**Student:** I can get one radius from the low-angle end of a scattering curve and a different one from its tail. If the particles are spheres of various sizes, why don't both give me the mean radius?

**Lecturer:** Each part of the curve weights the sizes with a different power of the radius. We shall derive those weights, and then turn the disagreement into a measure of the width of the distribution. We need four premises.

1. The scattering is elastic and is treated in the first Born approximation. The amplitude is the Fourier transform of a real scattering-length density, and the intensity is its squared modulus, with the polarization factor divided out for X-rays. The scattering vector has length $q=(4\pi/\lambda)\sin\theta$, for wavelength $\lambda$ and scattering angle $2\theta$.
2. There are $N$ spherical particles with sharp surfaces and a common uniform scattering-length density $\rho$. They lie in the empty space outside their support.
3. The radii are drawn independently from a probability density $f(R)$ whose moments $\langle R^n\rangle=\int_0^\infty R^n f(R)\,dR$ are finite. This is a distribution by number: each particle counts once.
4. The centres $\mathbf r_j$ are independent of one another and of the radii, and the mean of the phase factor $e^{i\mathbf q\cdot\mathbf r_j}$ is zero at the scattering vectors considered.

**Student:** My particles are palladium on silica, and the silica scatters too. Can I just subtract the curve of the bare support?

**Lecturer:** That leaves an interference term. Write the total amplitude as $A_s+\rho A_p$, where $A_s$ belongs to the support and $A_p$ is the Fourier transform of the region occupied by the particles. The averaged intensity is

$$J(\rho)=J_s+2\rho J_{sp}+\rho^2J_p,$$

where $J_s$, $J_{sp}$ and $J_p$ are the averages of $|A_s|^2$, $\mathrm{Re}(A_s^*A_p)$ and $|A_p|^2$. Your subtraction removes $J_s$ and keeps $2\rho J_{sp}$. But $J$ is a quadratic in $\rho$. If $\rho$ can be given three distinct values while the geometry and the support stay unchanged, its leading coefficient is the second divided difference

$$J_p=\sum_{i=1}^{3}\frac{J(\rho_i)}{\prod_{k\ne i}(\rho_i-\rho_k)}.$$

Our fifth premise is that the particle term has been isolated. From here on, $I(q)$ means $\rho^2J_p$.

## From one sphere to the population

**Student:** Then start with one sphere.

**Lecturer:** Put it at the origin. The average of $e^{i\mathbf q\cdot\mathbf r}$ over the directions of $\mathbf r$ is $\sin(qr)/(qr)$, so one integration by parts gives the amplitude

$$a(q,R)=4\pi\rho\int_0^R r^2\,\frac{\sin qr}{qr}\,dr=\frac{4\pi\rho}{q^3}\,(\sin qR-qR\cos qR).$$

With the volume $V=4\pi R^3/3$ and $x=qR$, this is

$$a=\rho V\,\Phi(x),\qquad \Phi(x)=\frac{3(\sin x-x\cos x)}{x^3}.$$

Moving the sphere to $\mathbf r_j$ multiplies its amplitude by $e^{i\mathbf q\cdot\mathbf r_j}$. The squared modulus of the sum over all spheres is therefore

$$\sum_j a_j^2+\sum_{j\ne k}a_ja_k\,e^{i\mathbf q\cdot(\mathbf r_j-\mathbf r_k)}.$$

By the fourth premise, the average of each term with $j\ne k$ factorizes and contains a vanishing mean phase factor. The first sum remains:

$$I(q)=N\rho^2\left(\frac{4\pi}{3}\right)^2\left\langle R^6\,\Phi^2(qR)\right\rangle. \tag{1}$$

**Student:** At $q=0$ every phase factor equals one, so your fourth premise cannot hold there. What do you mean by $I(0)$?

**Lecturer:** I mean the limit of equation (1) as $q\to0$, that is, the interference-free curve extrapolated to zero angle. Integrals over $q$ will likewise refer to equation (1).

## The low-angle end

**Lecturer:** The sine and cosine series give $\Phi=1-x^2/10+x^4/280-\dots$, and squaring gives

$$\Phi^2=1-\frac{x^2}{5}+\frac{3x^4}{175}+O(x^6).$$

Insert this into equation (1) and take out the first term:

$$I(q)=G\left[1-\frac{q^2}{5}\frac{\langle R^8\rangle}{\langle R^6\rangle}+\frac{3q^4}{175}\frac{\langle R^{10}\rangle}{\langle R^6\rangle}+O(q^6)\right],$$

with the Guinier prefactor

$$G=I(0)=\frac{16\pi^2}{9}\,N\rho^2\,\langle R^6\rangle. \tag{2}$$

**Student:** I object. However small $q$ is, a distribution with a long tail contains spheres with $qR>1$. You have expanded those as well.

**Lecturer:** I need a bound on the remainder that holds for every $x$. The function $\Phi(x)$ is the average of $\cos(xu)$ over a unit ball, where $u$ is one Cartesian coordinate and $|u|\le1$. Each derivative of $\Phi$ is thus bounded by one, and the sixth derivative of $\Phi^2$ is bounded too. Taylor's theorem then bounds the remainder by a constant times $x^6$ for all $x$. After averaging, its contribution to the bracket is at most a constant times $q^6\langle R^{12}\rangle/\langle R^6\rangle$, which is finite by the third premise.

Now define the radius of gyration $R_g$ through the initial slope in Guinier's law, $\ln(I/G)=-q^2R_g^2/3+O(q^4)$. Comparing the terms in $q^2$ gives

$$R_g^2=\frac35\,\frac{\langle R^8\rangle}{\langle R^6\rangle}. \tag{3}$$

**Student:** An eighth moment looks wrong for something that is supposed to be a mean square distance.

**Lecturer:** For one sphere the mean square distance from the centre is $(3/R^3)\int_0^R r^4\,dr=3R^2/5$. Each sphere contributes to the forward intensity in proportion to $V^2$, hence to $R^6$. Equation (3) is the average of $3R^2/5$ with that weight: two powers come from the distance and six from the weight. I shall call the radius of the single sphere with the same slope the Guinier radius,

$$R_G=\sqrt{\frac53}\,R_g=\left(\frac{\langle R^8\rangle}{\langle R^6\rangle}\right)^{1/2}.$$

**Student:** And how far is the plot of $\ln I$ against $q^2$ a straight line?

**Lecturer:** The next term gives its curvature. Put $y=q^2R_g^2$ and $W=\langle R^{10}\rangle\langle R^6\rangle/\langle R^8\rangle^2$. The bracket becomes $1-y/3+Wy^2/21+O(y^3)$, and $\ln(1+z)=z-z^2/2+\dots$ gives

$$\ln\frac{I}{G}=-\frac y3+\kappa y^2+O(y^3),\qquad \kappa=\frac{W}{21}-\frac1{18}. \tag{4}$$

A straight line drawn through two points $q_1$ and $q_2$ therefore returns $R_g^2$ with the relative error $-3\kappa R_g^2(q_1^2+q_2^2)$, to leading order.

## The tail and the invariant

**Student:** At large $q$ a sphere's intensity oscillates and keeps falling to zero. I don't see where a smooth power law comes from.

**Lecturer:** It comes from the average over sizes. The double-angle formulas give

$$(\sin x-x\cos x)^2=\tfrac12\left[1+x^2-2x\sin2x+(x^2-1)\cos2x\right].$$

Use this in $I=N\langle a^2\rangle$ and multiply by $q^4$:

$$q^4I=8\pi^2N\rho^2\left[\langle R^2\rangle+\frac1{q^2}+\langle R^2\cos2qR\rangle-\frac2q\langle R\sin2qR\rangle-\frac{\langle\cos2qR\rangle}{q^2}\right]. \tag{5}$$

The second and fifth terms in the bracket are bounded by $1/q^2$, and the fourth by $2\langle R\rangle/q$, so they vanish as $q\to\infty$. The third is the cosine transform of the integrable function $R^2f(R)$, and it vanishes by the Riemann–Lebesgue lemma. We obtain Porod's law, $I\to B/q^4$, with

$$B=8\pi^2N\rho^2\langle R^2\rangle=2\pi\rho^2S, \tag{6}$$

where $S=4\pi N\langle R^2\rangle$ is the total surface area of the particles.

**Student:** That lemma needs a density. Identical spheres don't have one.

**Lecturer:** For identical spheres the term $R^2\cos2qR$ survives. In that case I define $B$ as the mean about which $q^4I$ oscillates at large $q$, and equation (6) holds with that definition.

**Student:** Still, $B$ contains $N\rho^2$, which I don't know. How does it give a radius?

**Lecturer:** We divide it into another quantity with the same factor, the invariant $Q=\int_0^\infty q^2I\,dq$. For one sphere, Parseval's theorem equates $\int a^2\,d^3q$ to $(2\pi)^3$ times the integral of the squared density, which is $\rho^2V$. Since $d^3q=4\pi q^2dq$, we have $\int_0^\infty q^2a^2\,dq=2\pi^2\rho^2V$. The integrand is nonnegative, so the average over radii may be exchanged with the integral, and

$$Q=2\pi^2\rho^2N\langle V\rangle=\frac{8\pi^3}{3}\,N\rho^2\langle R^3\rangle.$$

Dividing by equation (6) gives the Porod radius,

$$R_P\equiv\frac{3Q}{\pi B}=\frac{\langle R^3\rangle}{\langle R^2\rangle}. \tag{7}$$

It is the mean radius weighted by surface area. Equivalently, the surface per unit volume of particles is $S/(N\langle V\rangle)=3/R_P$.

**Student:** Could $R_P$ come out larger than $R_G$ for some odd distribution?

**Lecturer:** Not under our premises. The Cauchy–Schwarz inequality gives $\langle R^{n+1}\rangle^2\le\langle R^n\rangle\langle R^{n+2}\rangle$, so the ratios $r_n=\langle R^{n+1}\rangle/\langle R^n\rangle$ cannot decrease with $n$. Now $\langle R\rangle=r_0$, $R_P=r_2$ and $R_G=\sqrt{r_6r_7}$. Hence

$$\langle R\rangle\le R_P\le R_G,$$

which answers your opening question.

## An index of width

**Student:** Then I could get the width from $R_G/R_P$. But $Q$ needs the whole curve, from zero to infinity. Can't I manage with the two ends?

**Lecturer:** You can. Equations (2) and (6) give

$$\frac BG=\frac92\,\frac{\langle R^2\rangle}{\langle R^6\rangle},$$

which is free of $N\rho^2$ and of any overall calibration factor. It has the dimension of an inverse fourth power of length, so multiply it by $R_g^4$ from equation (3):

$$\frac{BR_g^4}{G}=\frac92\cdot\frac9{25}\,\frac{\langle R^2\rangle\langle R^8\rangle^2}{\langle R^6\rangle^3}.$$

For identical spheres the ratio of moments is one, and the right side is $81/50$, or 1.62. Dividing by this value defines the polydispersity index,

$$P\equiv\frac{50}{81}\,\frac{BR_g^4}{G}=\frac{\langle R^2\rangle\langle R^8\rangle^2}{\langle R^6\rangle^3}. \tag{8}$$

The numerator and denominator each contain eighteen powers of length. Rescaling all radii by a common factor therefore leaves $P$ unchanged.

**Student:** Being dimensionless doesn't make it a width. Why couldn't a broad distribution also give one?

**Lecturer:** Write $R^6=(R^2)^{1/3}(R^8)^{2/3}$ and apply Hölder's inequality with exponents $3$ and $3/2$:

$$\langle R^6\rangle\le\langle R^2\rangle^{1/3}\langle R^8\rangle^{2/3}.$$

Cubing gives $P\ge1$. Equality requires $R^8$ to be proportional to $R^2$ throughout the population, which for positive radii means a single radius. Any spread of sizes thus gives $P>1$.

## The lognormal law

**Student:** I still want an actual size and an actual width.

**Lecturer:** For that we add a sixth premise, the form of the distribution. Let the natural logarithm $\ln(R/R_m)$ be Gaussian, with mean zero and standard deviation $s$:

$$f(R)=\frac{1}{\sqrt{2\pi}\,sR}\exp\left[-\frac{\ln^2(R/R_m)}{2s^2}\right].$$

Half the particles lie below $R_m$, so it is the median by number. Substitute $R=R_me^{st}$, which turns $f\,dR$ into $e^{-t^2/2}dt/\sqrt{2\pi}$, and complete the square:

$$nst-\frac{t^2}{2}=\frac{n^2s^2}{2}-\frac{(t-ns)^2}{2}.$$

The shifted Gaussian has the same integral as the unshifted one, so

$$\langle R^n\rangle=\frac{R_m^n}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{nst-t^2/2}\,dt=R_m^n\,e^{n^2s^2/2}. \tag{9}$$

The completed square also shows that weighting by $R^n$ produces another lognormal law, with the same $s$ and the median $R_me^{ns^2}$. Half of $G$ consequently comes from particles with $t>6s$, which make up the fraction $\tfrac12\,\mathrm{erfc}(6s/\sqrt2)$ of the population.

**Student:** Let me do the substitutions. The second, third, sixth and eighth moments carry the exponents $2s^2$, $9s^2/2$, $18s^2$ and $32s^2$. Equations (2), (3) and (7) become

$$G=\frac{16\pi^2}{9}N\rho^2R_m^6\,e^{18s^2},\qquad R_g^2=\frac35R_m^2\,e^{14s^2},\qquad R_P=R_m\,e^{5s^2/2}. \tag{10}$$

Also $R_G=R_me^{7s^2}$, whereas the mean radius is $R_me^{s^2/2}$. In equation (8) the powers of $R_m$ cancel, and the coefficient of $s^2$ in the exponent is $2+2\cdot32-3\cdot18=12$. So

$$P=\frac{50}{81}\,\frac{BR_g^4}{G}=e^{12s^2}. \tag{11}$$

**Lecturer:** The same counting gives $W=e^{4s^2}$ for the curvature in equation (4). Now solve equation (11) for $s$, and put the result into $R_m=R_Ge^{-7s^2}$:

$$s=\sqrt{\frac{\ln P}{12}},\qquad R_m=\sqrt{\frac53}\,R_g\,P^{-7/12}. \tag{12}$$

The three numbers $G$, $R_g$ and $B$ determine both parameters of the lognormal law.

**Student:** With a fourth power of $R_g$ in the index, a small error in the slope must be amplified.

**Lecturer:** Differentiate the logarithms of equations (8) and (12). To first order in the errors,

$$\delta\ln P=\delta\ln\frac BG+4\,\delta\ln R_g,\qquad \delta s=\frac{\delta\ln P}{24s},$$

$$\delta\ln R_m=-\frac43\,\delta\ln R_g-\frac7{12}\,\delta\ln\frac BG.$$

A given error in $P$ thus costs more in $s$ when the distribution is narrow. At fixed $B/G$, an underestimate of $R_g$ raises the inferred median, because the reduced width correction outweighs the reduced radius.

**Student:** Equation (12) will return a lognormal law for any $P>1$, whether or not the sample follows one. Can the curve contradict you?

**Lecturer:** It can if you also have $Q$. Equations (10) and (11) require

$$\frac{R_P}{R_G}=e^{-9s^2/2}=P^{-3/8}. \tag{13}$$

A curve that violates this relation contradicts at least one of the six premises.

**Student:** And if it passes to within my errors, have I measured the median?

**Lecturer:** You have measured it conditionally on the sixth premise. Take a lognormal population and add twice as many particles, drawn from the same law but with every radius multiplied by a factor $\varepsilon$. Each sum $N\langle R^n\rangle$ is multiplied by $1+2\varepsilon^n$. As $\varepsilon\to0$, the quantities $G$, $R_g$, $B$ and $Q$ all return to their former values, so equation (13) is met to any finite tolerance. Yet two thirds of the particles shrink towards zero size, and the median goes with them. Equations (2), (3), (7) and (8) rest on the first five premises, while the conversion to a median needs the lognormal form.

## Palladium on silica

**Student:** Show me that the inversion works when I have to read the curve at finite $q$.

**Lecturer:** Take a model of Pd particles on a silica support that obeys all six premises, with an assumed median radius $R_m$ of 2.0 nm and an assumed width $s$ of 0.3. The factor $N\rho^2$ cancels from every ratio we need, so no property of bulk Pd or silica enters, and the results are those of the model. The formulas give these values.

| Quantity | Formula | Value |
|---|---|---|
| Mean radius | $R_me^{s^2/2}$ | 2.09 nm |
| Porod radius $R_P$ | $R_me^{5s^2/2}$ | 2.50 nm |
| Guinier radius $R_G$ | $R_me^{7s^2}$ | 3.76 nm |
| Radius of gyration $R_g$ | $\sqrt{3/5}\,R_G$ | 2.91 nm |
| $B/G$ | $\tfrac92R_m^{-4}e^{-16s^2}$ | 0.0666 nm$^{-4}$ |
| Index $P$ | $e^{12s^2}$ | 2.94 |

The largest 3.6 percent of the particles supply half of the forward intensity.

The scaled intensity $(50/81)\,q^4R_g^4I/G$, whose mean level at large $q$ is the index $P$, is plotted against $q$ for the model with $R_m$ of 2.0 nm and $s$ of 0.3, and for identical spheres with the same Guinier radius, 3.76 nm. Both curves follow Guinier's law at small $q$, so the initial slope cannot tell them apart. Their tails can: the identical spheres keep oscillating about one, while the population's oscillations average out and its curve settles at 2.94.

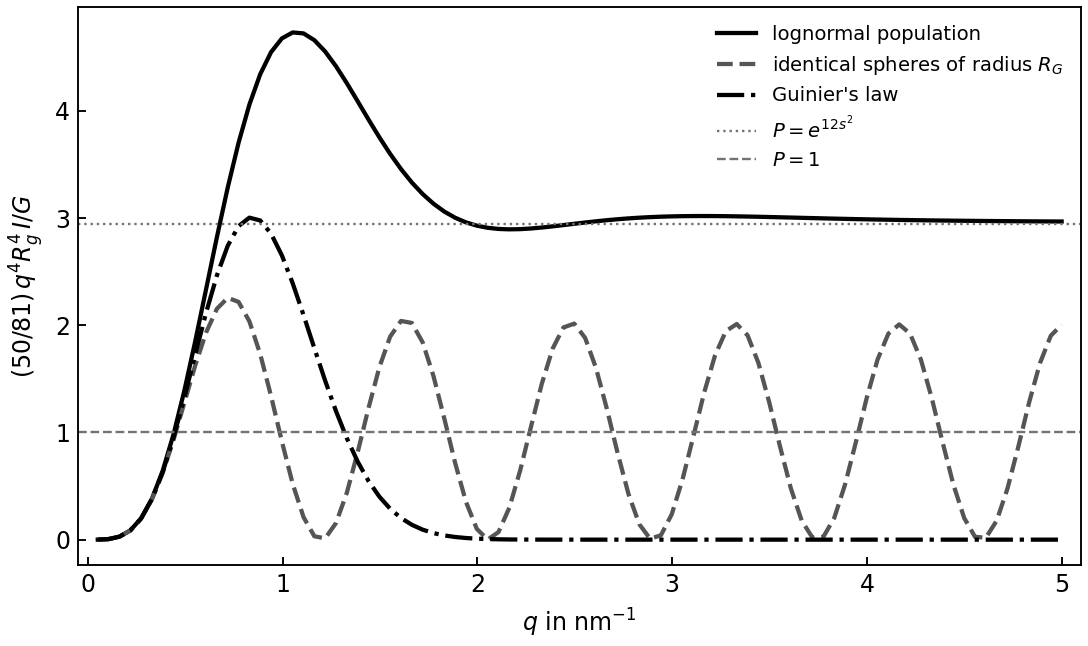

Now treat the model curve as data. Numerical integration of equation (1) gives three readings, in units of the true $G$.

| Point $i$ | $q_i$ in nm$^{-1}$ | $I_i$ |
|---|---|---|
| 1 | 0.1 | 0.97228 |
| 2 | 0.2 | 0.89458 |
| 3 | 5.0 | 1.075 × 10⁻⁴ |

**Student:** I draw the Guinier line through the first two and take the Porod prefactor from the third. With hats for my estimates,

$$\hat R_g^2=\frac{3\ln(I_1/I_2)}{q_2^2-q_1^2},\qquad \hat G=I_1e^{q_1^2\hat R_g^2/3},\qquad \hat B=q_3^4I_3.$$

I find a radius of gyration of 2.89 nm and a ratio $\hat B/\hat G$ of 0.0672 nm$^{-4}$. The index is 2.88, which is below your value. Where did I lose it?

**Lecturer:** In the curvature of the Guinier plot. Here $\kappa$ is 0.0127, so equation (4) predicts that your $\hat R_g^2$ is low by 1.6 percent to leading order, and it is low by 1.6 percent. Your $\hat B$ errs in the opposite direction. The term $1/q^2$ in equation (5) raises it by the fraction $1/(q_3^2\langle R^2\rangle)$, or 0.84 percent, and with the oscillating terms included the excess is 0.80 percent. The slope error enters $P$ twice and wins.

**Student:** Then equation (12) gives me a width of 0.297 and a median radius of 2.01 nm. These are within 2 percent and 1 percent, respectively, of the values you put in.

**Lecturer:** Had you treated the particles as identical spheres of radius $R_G$, your radius would have been 1.88 times the median. Your surface per unit volume of palladium would have been $3/R_G$, or 0.799 nm$^{-1}$, whereas the model's true value is $3/R_P$, or 1.20 nm$^{-1}$.